\section{Dissociative adsorption with pairing on surface dimers}

A diatomic gas A$_2$ dissociates on a surface whose sites are grouped in pairs. The fraction $\theta$ of occupied sites follows from the equilibrium between the gas and the four occupation states of one dimer. The derivation gives $\theta$ at temperature $T$ and pressure $p$, and then the limit of strong pairing.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The surface consists of $M$ identical dimers with two equivalent sites each. A site holds at most one atom A, and atoms on different dimers do not interact.
\item An empty dimer has statistical weight 1. One atom on a given site contributes the partition function $q(T)$, which contains its binding energy and its internal states.
\item Two atoms on the same dimer have the partition function $q^2 g$, with
\begin{equation}
g=e^{\varepsilon/kT}.
\end{equation}
Here $k$ is the Boltzmann constant. The pairing energy $\varepsilon$ is the energy released when two atoms on two singly occupied dimers are brought together on one dimer, leaving the other empty. Positive $\varepsilon$ favours pairs.
\item The gas is ideal, its translation is classical, and its molecules have mass $m$ and internal partition function $q_{\mathrm g}(T)$. The energies in $q$ and $q_{\mathrm g}$ are counted from the same zero: separated atoms at rest and an empty surface.
\item Gas and adsorbed layer are in equilibrium through $\mathrm{A_2(gas)}\rightleftharpoons\mathrm{A(ads)}+\mathrm{A(ads)}$.
\end{enumerate}

\subsection*{The activity of an adsorbed atom}

Each momentum component of a molecule contributes a Gaussian integral to its partition function,
\begin{equation}
\frac1h\int_{-\infty}^{\infty}e^{-P^2/2mkT}\,dP=\frac{\sqrt{2\pi mkT}}{h}=\frac1\Lambda ,
\end{equation}
where $h$ is the Planck constant. In a volume $V$ the partition function of one molecule is therefore $Vq_{\mathrm g}/\Lambda^3$. For $N$ indistinguishable molecules, Stirling's formula for large $N$ gives
\begin{equation}
\ln Z_N=N\ln\frac{Vq_{\mathrm g}}{\Lambda^3}-\ln N!
\simeq N\ln\frac{Vq_{\mathrm g}}{N\Lambda^3}+N .
\end{equation}
The chemical potential of the gas is $\mu_2=-kT\,\partial\ln Z_N/\partial N$. With $N/V=p/kT$ it becomes
\begin{equation}
\mu_2=kT\ln\frac{N\Lambda^3}{Vq_{\mathrm g}}
=kT\ln\frac{p\Lambda^3}{kT\,q_{\mathrm g}} .
\end{equation}

Let $\mu$ be the chemical potential of an adsorbed atom. If $dN$ molecules leave the gas, twice as many atoms enter the layer, and the free energy at fixed $T$ and $V$ changes by $(2\mu-\mu_2)\,dN$. At equilibrium this change vanishes for either sign of $dN$, so $2\mu=\mu_2$. Define the activity $z=q\,e^{\mu/kT}$. Then
\begin{equation}
z^2=q^2e^{\mu_2/kT}=Kp,\qquad
K(T)=\frac{q^2\Lambda^3}{kT\,q_{\mathrm g}},\qquad
z=\sqrt{Kp}.
\end{equation}
The constant $K$ has the dimension of an inverse pressure. The square root expresses that one molecule supplies two atoms.

\subsection*{The isotherm}

Let $n_1$ and $n_2$, each 0 or 1, be the occupations of the two sites of a dimer. In the grand canonical ensemble every atom contributes a factor $z$, and a pair contributes the further factor $g$. The grand partition function of one dimer is
\begin{equation}
\xi=\sum_{n_1=0}^{1}\sum_{n_2=0}^{1}z^{\,n_1+n_2}g^{\,n_1n_2}
=1+2z+gz^2 .
\end{equation}
The term $2z$ counts the two positions of a single atom. The doubly occupied state appears once, because exchanging identical atoms gives no new state.

Since the dimers are independent, the surface has the grand partition function $\xi^M$. The mean number of atoms is $M\,z\,\partial\ln\xi/\partial z$ at fixed $T$, and each dimer has two sites. Hence
\begin{equation}
\theta=\frac z2\,\frac{\partial\ln\xi}{\partial z}
=\frac z2\,\frac{2+2gz}{1+2z+gz^2},
\end{equation}
or
\begin{equation}
\boxed{\;\theta=\frac{z+gz^2}{1+2z+gz^2},\qquad z=\sqrt{Kp},\quad g=e^{\varepsilon/kT}.\;}
\end{equation}

Without pairing energy, $g=1$ and the denominator is $(1+z)^2$. The result reduces to the Langmuir isotherm for dissociative adsorption,
\begin{equation}
\theta_{g=1}=\frac{\sqrt{Kp}}{1+\sqrt{Kp}} .
\end{equation}

The terms of $\xi$ also give the distribution of the atoms. Singly occupied dimers contribute $2z/\xi$ atoms per dimer and doubly occupied dimers contribute $2gz^2/\xi$. The fraction of adsorbed atoms that sit in pairs is therefore
\begin{equation}
f_{\mathrm{pair}}=\frac{gz^2}{z+gz^2}=\frac{gz}{1+gz}.
\end{equation}
It equals one half at $z=1/g$, that is, at the pressure $p_{\mathrm c}=1/(Kg^2)$.

\subsection*{Strong pairing}

Let $u=gz^2=gKp$, so that $z=\sqrt{u/g}$. If $g\to\infty$ at fixed $u$, then $z\to0$ and
\begin{equation}
\theta\longrightarrow\theta_\infty=\frac{u}{1+u}=\frac{gKp}{1+gKp}.
\end{equation}
This has the form of a Langmuir isotherm for molecules that each occupy one whole dimer. The error made by using it at finite $g$ follows by subtraction:
\begin{align}
\theta-\theta_\infty
&=\frac{(z+u)(1+u)-u(1+2z+u)}{(1+u)(1+2z+u)}\nonumber\\
&=\frac{z(1-u)}{(1+u)(1+2z+u)} .
\end{align}
Because $|1-u|<1+2z+u$, and because $(1-\sqrt u)^2\ge0$ implies $\sqrt u/(1+u)\le 1/2$,
\begin{equation}
|\theta-\theta_\infty|<\frac{z}{1+u}
=\frac{1}{\sqrt g}\,\frac{\sqrt u}{1+u}\le\frac{1}{2\sqrt g}.
\end{equation}
The difference vanishes at $u=1$. There both expressions equal one half, so the pressure of half coverage is $p_{1/2}=1/(gK)$ for every $g$.

A small absolute error does not imply a small relative error at low coverage. For fixed finite $g$ and $p\to0$, the ratio $\theta/z$ tends to 1, so the square-root law $\theta\simeq\sqrt{Kp}$ remains as the low-pressure limit. The change of power law is described by the local exponent $\nu=d\ln\theta/d\ln p$. Since $z$ is proportional to $p^{1/2}$,
\begin{equation}
\nu=\frac{z}{2\theta}\frac{d\theta}{dz},\qquad
\frac{d\theta}{dz}=\frac{1+2gz+gz^2}{(1+2z+gz^2)^2}.
\end{equation}
The second expression is the quotient rule applied to the isotherm, after cancellation of the terms in $g^2z^3$. Inserting $\theta$ gives
\begin{equation}
\nu=\frac{1+2gz+gz^2}{2(1+gz)(1+2z+gz^2)} .
\end{equation}
For $z\to0$ at fixed $g$, $\nu\to1/2$. If instead $g\to\infty$ with $gz\to\infty$ and $gz^2\to0$, then also $z\to0$ and $\nu\to1$. Strong pairing thus opens an interval $1/g\ll z\ll1/\sqrt g$, or $p_{\mathrm c}\ll p\ll p_{1/2}$, in which coverage is proportional to pressure. Below that interval the square-root law returns.

\subsection*{Numerical illustration: a model of hydrogen on dimerized germanium}

Take hydrogen atoms on a model dimerized germanium surface that satisfies the premises, at 550 K and a hydrogen gas pressure of 1 kPa. The pairing energy is assumed to be 0.25 eV, and the adsorption constant at this temperature is assumed to be 0.001 kPa$^{-1}$. The following values belong to this model.

The pairing factor is $g=$ 195 and the activity is $z=$ 0.0316, so that $gz^2=$ 0.195. The isotherm gives
\begin{equation}
\theta=\frac{z+gz^2}{1+2z+gz^2}=0.180.
\end{equation}
The strong-pairing formula gives 0.163. The difference, 0.0169, lies below the bound $1/(2\sqrt g)=$ 0.0358. With the same $K$ but no pairing energy the coverage would be 0.0307, so pairing raises it by a factor of 5.88.

Of the adsorbed atoms, a fraction 0.861 sits in pairs. The two characteristic pressures are $p_{\mathrm c}=$ 0.0262 kPa and $p_{1/2}=$ 5.12 kPa. The chosen pressure lies between them, and the local exponent is $\nu=$ 0.750, between the exponents of the square-root law and the linear law.

The plot below shows the coverage against pressure for this model, with $T=$ 550 K, $\varepsilon=$ 0.25 eV and $K=$ 0.001 kPa$^{-1}$ held fixed, together with the strong-pairing formula and the isotherm without pairing energy. Well below $p_{\mathrm c}$ the full isotherm follows the curve without pairing energy and its square-root law. Above $p_{\mathrm c}$ it rises more steeply and approaches the strong-pairing formula, which it meets at $p_{1/2}$.

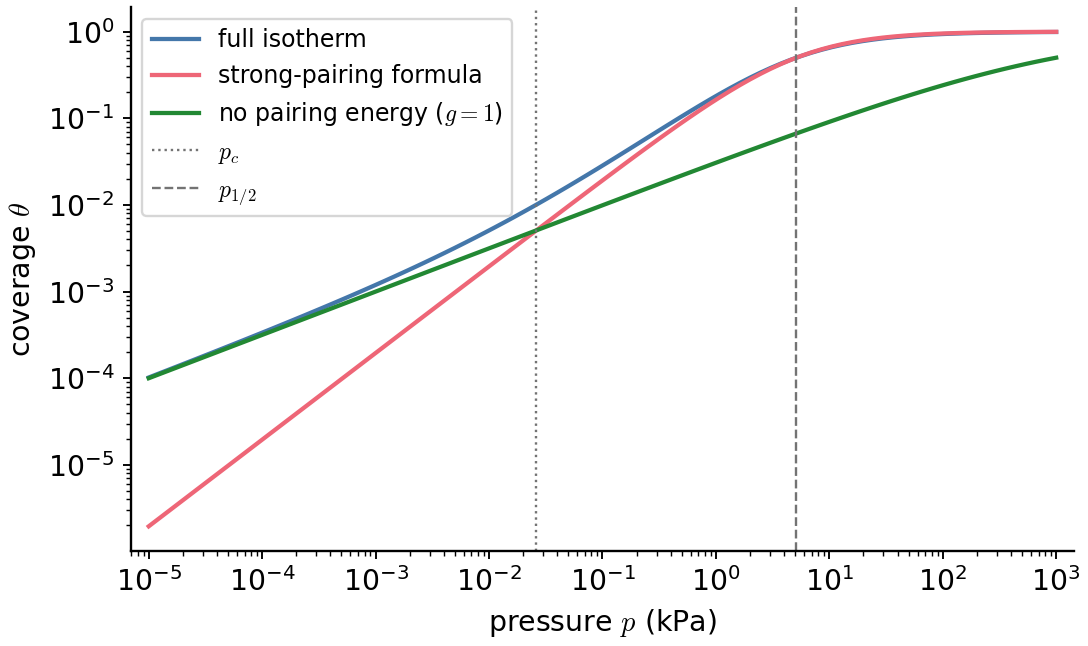

